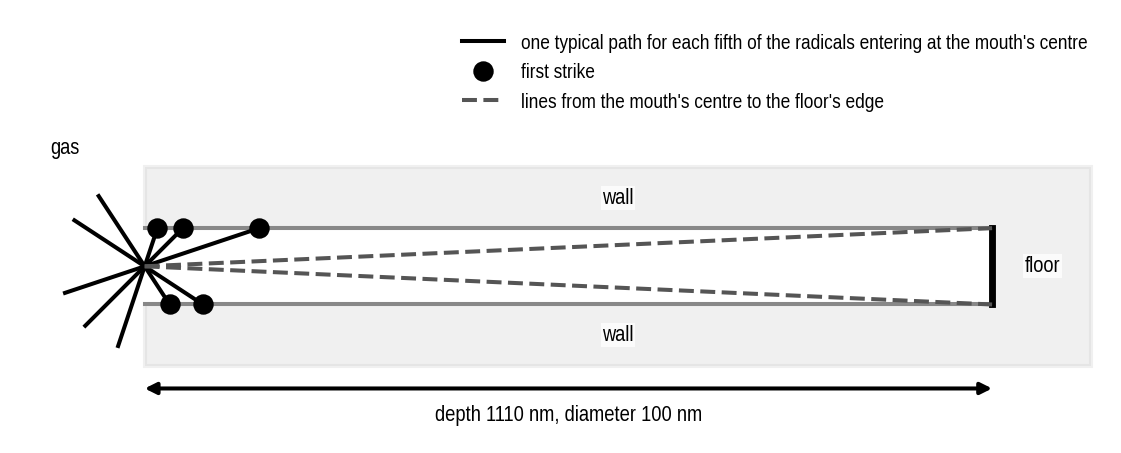

Many expect the floor of a deep, narrow hole to be fed by the radicals that fly straight to it from the gas. The figure lets us test this for a model etching hole in which radicals never collide with one another.

Compare the deepest black dot with the full depth. Its path is the middle one of the most forward fifth, so only one in ten of the radicals entering at the mouth's centre gets past that dot before striking a wall. To reach the floor directly, such a radical must enter between the dashed lines, a far narrower cone. Entry from an isotropic gas follows the cosine law, so the fraction within an angle $\theta$ of the axis is $\sin^2\theta$. For the cone,

$$\sin^2\theta=\frac{50^2}{50^2+1110^2}\approx0.002 .$$

The floor looks almost equally small from anywhere in the mouth, so this share holds throughout.

Yet if the walls consume nothing and re-emit every radical diffusely, a numerical flux balance gives a probability of 0.1 that an entering radical reaches the floor before it escapes. That is fifty times the direct share: of every fifty radicals that arrive, about forty-nine have struck a wall first.

The floor therefore lives on what the walls return. Were each wall strike to consume the radical, first arrivals would drop fiftyfold.